# Stoney relation for an elastically anisotropic wafer

**Problem.** A thin film under uniform in-plane stress covers one face of a homogeneous, elastically anisotropic wafer. Derive the curvatures from the film force. Then find the curvatures of an a-plane sapphire wafer carrying a metal film under equal-biaxial tension.

## 1. Premises and conventions

- The wafer has thickness $h_s$. Its mid-plane is $z=0$, and the film, of thickness $h_f$, lies on the face $z=+h_s/2$.
- Strains and slopes are small, so linear elasticity applies. The bare wafer is flat and free of stress.
- A half-turn about $z$, or a mirror plane normal to $z$, is a symmetry of the wafer's elastic constants.
- The film stress $(\sigma^f_x,\sigma^f_y,\sigma^f_{xy})$ is uniform, tension being positive. It is the stress present after bending. The film force per unit length is $f_j=h_f\sigma^f_j$.
- No external load acts. At the free edges the force and moment resultants of wafer plus film vanish, as in plate theory.

In-plane components are numbered $1,2,6$ for $x,y,xy$, with engineering shear strain $\varepsilon_6=\gamma_{xy}$. For a mid-plane deflection $w_0$ along $+z$,

$$k=(\kappa_x,\kappa_y,2\kappa_{xy}),\qquad \kappa_x=\frac{\partial^2w_0}{\partial x^2},\quad \kappa_y=\frac{\partial^2w_0}{\partial y^2},\quad \kappa_{xy}=\frac{\partial^2w_0}{\partial x\,\partial y}.$$

Positive $\kappa_x$ and $\kappa_y$ mean that the film side is concave.

## 2. Strain in the wafer

Seek a state in which the wafer stress depends on $z$ alone and $\sigma_z=\sigma_{xz}=\sigma_{yz}=0$. Every term of the equilibrium equations $\partial_j\sigma_{ij}=0$ then vanishes. Hooke's law gives

$$\varepsilon_i=S_{ij}\sigma_j,\qquad i,j\in\{1,2,6\},$$

where $S_{ij}$ is the in-plane block of the full compliance matrix.

A compliance that couples an in-plane stress to $\gamma_{xz}$ or $\gamma_{yz}$ has one tensor index $z$ and three in-plane indices. The half-turn or the mirror reverses its sign, so it is zero. Hence $\gamma_{xz}=\gamma_{yz}=0$.

The normal strain $\varepsilon_z$ depends on $z$ alone, so $w=w_0(x,y)+g(z)$. From $\gamma_{xz}=0$ follows $\partial u_x/\partial z=-\partial w_0/\partial x$, and likewise for $u_y$. Integration over $z$ and differentiation in the plane give

$$\varepsilon_i(z)=\varepsilon_i^0-z\,k_i .$$

The factor 2 in $k_6=2\kappa_{xy}$ arises because $\gamma_{xy}=\partial u_x/\partial y+\partial u_y/\partial x$ receives $-z\kappa_{xy}$ from each term. Constant $\varepsilon^0_i$ and $k_i$ are compatible, since they belong to a linear in-plane displacement and a quadratic $w_0$.

## 3. Balance of force and moment

The elastic energy is positive, so $S$ is positive definite and invertible. A strain linear in $z$ therefore means a stress linear in $z$:

$$\sigma_j(z)=A_j+B_jz .$$

Uniform resultants that vanish at the edges vanish throughout. The force balance is

$$\int_{-h_s/2}^{h_s/2}\sigma_j\,dz+f_j=0\quad\Rightarrow\quad A_j=-\frac{f_j}{h_s}.$$

The uniformly stressed film acts at its own mid-plane, $z=(h_s+h_f)/2$. The moment balance is

$$\int_{-h_s/2}^{h_s/2}\sigma_j\,z\,dz+f_j\,\frac{h_s+h_f}{2}=0 .$$

The integral equals $B_jh_s^3/12$, so

$$B_j=-\frac{6f_j}{h_s^2}\left(1+\frac{h_f}{h_s}\right).$$

The wafer stress thus follows from the film force without any elastic constant. The anisotropy enters when stress is converted to strain.

## 4. Curvature

Differentiating $\varepsilon_i=S_{ij}\sigma_j$ with respect to $z$ gives $-k_i=S_{ij}B_j$. Therefore

$$k_i=\frac{6}{h_s^2}\left(1+\frac{h_f}{h_s}\right)S_{ij}f_j .$$

To leading order in $h_f/h_s$,

$$\boxed{\,k_i=\frac{6}{h_s^2}\,S_{ij}f_j\,},\qquad f_j=\frac{h_s^2}{6}\,(S^{-1})_{ji}\,k_i .$$

**Isotropic check.** With Young's modulus $E$ and Poisson's ratio $\nu$, $S_{11}=S_{22}=1/E$, $S_{12}=-\nu/E$ and $S_{16}=S_{26}=0$. For $f_1=f_2=f$, $f_6=0$ this gives Stoney's formula $\kappa_x=\kappa_y=6(1-\nu)f/(Eh_s^2)$.

**Equal-biaxial film force.** For $f_j=(f,f,0)$ on the anisotropic wafer,

$$\kappa_x=\frac{6f}{h_s^2}(S_{11}+S_{12}),\quad \kappa_y=\frac{6f}{h_s^2}(S_{22}+S_{12}),\quad 2\kappa_{xy}=\frac{6f}{h_s^2}(S_{16}+S_{26}).$$

For $f\neq0$ the curvature is the same in every in-plane direction if and only if $S_{11}=S_{22}$ and $S_{16}+S_{26}=0$.

## 5. In-plane compliance of an a-plane wafer

Sapphire has point group $\bar3m$. Take crystal axes $X_1$ along the two-fold axis $a$, $X_3$ along $c$, and $X_2$ completing a right-handed set. The wafer axes are $x=X_2$, $y=X_3$, $z=X_1$. The normal is a two-fold axis, so the symmetry premise holds.

Let $c_{IJ}$ be the stiffnesses in the crystal axes, with Voigt index 4 for the pair $X_2X_3$. The symmetry gives $c_{22}=c_{11}$, $c_{23}=c_{13}$, $c_{24}=-c_{14}$ and $c_{34}=0$. In crystal components, Hooke's law separates into two pairs:

$$\begin{aligned}
\sigma_1+\sigma_2&=(c_{11}+c_{12})(\varepsilon_1+\varepsilon_2)+2c_{13}\varepsilon_3, &
\sigma_3&=c_{13}(\varepsilon_1+\varepsilon_2)+c_{33}\varepsilon_3,\\
\sigma_1-\sigma_2&=(c_{11}-c_{12})(\varepsilon_1-\varepsilon_2)+2c_{14}\varepsilon_4, &
\sigma_4&=c_{14}(\varepsilon_1-\varepsilon_2)+c_{44}\varepsilon_4 .
\end{aligned}$$

Their determinants are

$$D_1=(c_{11}+c_{12})c_{33}-2c_{13}^2,\qquad D_2=(c_{11}-c_{12})c_{44}-2c_{14}^2 .$$

Set the stress along the normal, crystal $\sigma_1$, to zero and solve each pair:

$$\begin{aligned}
\varepsilon_1+\varepsilon_2&=\frac{c_{33}\sigma_2-2c_{13}\sigma_3}{D_1}, &
\varepsilon_3&=\frac{(c_{11}+c_{12})\sigma_3-c_{13}\sigma_2}{D_1},\\
\varepsilon_1-\varepsilon_2&=\frac{-c_{44}\sigma_2-2c_{14}\sigma_4}{D_2}, &
\varepsilon_4&=\frac{(c_{11}-c_{12})\sigma_4+c_{14}\sigma_2}{D_2}.
\end{aligned}$$

Half the difference of the two left-hand results is $\varepsilon_2$. Crystal components $2,3,4$ are wafer components $1,2,6$, so the wafer compliances are

$$\begin{aligned}
S_{11}&=\frac{c_{33}}{2D_1}+\frac{c_{44}}{2D_2}, & S_{12}&=-\frac{c_{13}}{D_1}, & S_{22}&=\frac{c_{11}+c_{12}}{D_1},\\
S_{16}&=\frac{c_{14}}{D_2}, & S_{26}&=0, & S_{66}&=\frac{c_{11}-c_{12}}{D_2}.
\end{aligned}$$

A nonzero $c_{14}$ therefore makes an equal-biaxial film force twist the wafer relative to the $x,y$ axes.

## 6. Numerical illustration

The compiled stiffnesses are $c_{11}=$ 497.4 GPa (Zhong-Li Liu 2023) and, from Oses 2018, $c_{12}=$ 162.8 GPa, $c_{13}=$ 116 GPa, $c_{33}=$ 500.9 GPa and $c_{44}=$ 146.8 GPa. The remaining constant is assumed to be $c_{14}=$ −20 GPa in the axes above, so the results are those of a model wafer.

The wafer is 430 µm thick. The metal film is 200 nm thick and carries an equal-biaxial tension of 500 MPa. Hence $f=h_f\sigma^f=$ 100 N/m.

| Compliance | Value in GPa⁻¹ |
|---|---|
| $S_{11}$ | 0.00234 |
| $S_{12}$ | −3.82 × 10⁻⁴ |
| $S_{22}$ | 0.00217 |
| $S_{16}$ | −4.14 × 10⁻⁴ |

The boxed relation gives

- $\kappa_x=$ 0.00637 m⁻¹ along $X_2$,
- $\kappa_y=$ 0.00581 m⁻¹ along $c$,
- $\kappa_{xy}=$ −6.72 × 10⁻⁴ m⁻¹.

The ratio $\kappa_x/\kappa_y$ is 1.10. The omitted thickness correction would raise all three magnitudes by the fraction $h_f/h_s=$ 4.65 × 10⁻⁴.

The principal curvatures are the eigenvalues of the symmetric matrix with diagonal $\kappa_x,\kappa_y$ and off-diagonal element $\kappa_{xy}$:

$$\kappa_\pm=\frac{\kappa_x+\kappa_y}{2}\pm\sqrt{\left(\frac{\kappa_x-\kappa_y}{2}\right)^2+\kappa_{xy}^2}.$$

They are $\kappa_+=$ 0.00682 m⁻¹ and $\kappa_-=$ 0.00536 m⁻¹, with ratio 1.27. Since $\kappa_x>\kappa_y$, the direction of $\kappa_+$ lies at

$$\theta=\frac12\arctan\frac{2\kappa_{xy}}{\kappa_x-\kappa_y}$$

from $x$, counted positive towards $y$. Here $\theta=$ −33.8°.

The plot below shows the curvature $\kappa(\varphi)=\kappa_x\cos^2\varphi+\kappa_y\sin^2\varphi+2\kappa_{xy}\sin\varphi\cos\varphi$ along the in-plane direction at angle $\varphi$ from $x$, for $f=$ 100 N/m and $h_s=$ 430 µm. With $c_{14}=0$ and the other stiffnesses unchanged, the extremes lie on the $x$ and $y$ axes. The assumed $c_{14}=$ −20 GPa moves the maximum to $\theta$ and widens the spread between the largest and smallest curvature.

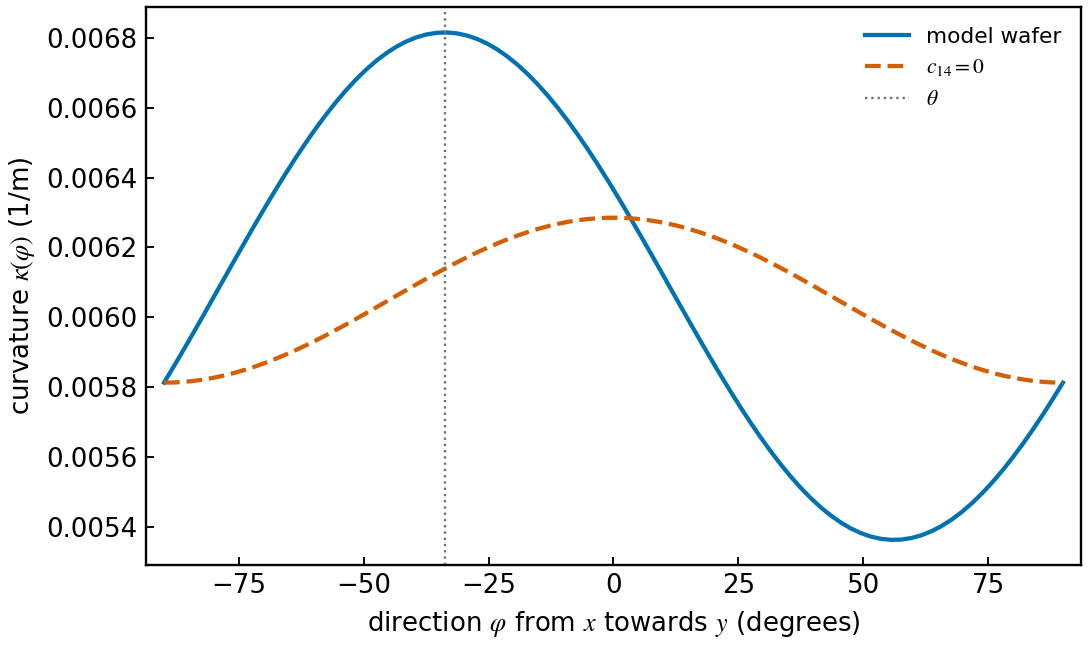

**Answer.** The equal-biaxial tension bends the model wafer concave on the film side, with unequal principal curvatures 0.00682 m⁻¹ and 0.00536 m⁻¹ whose directions are rotated away from the $X_2$ and $c$ axes.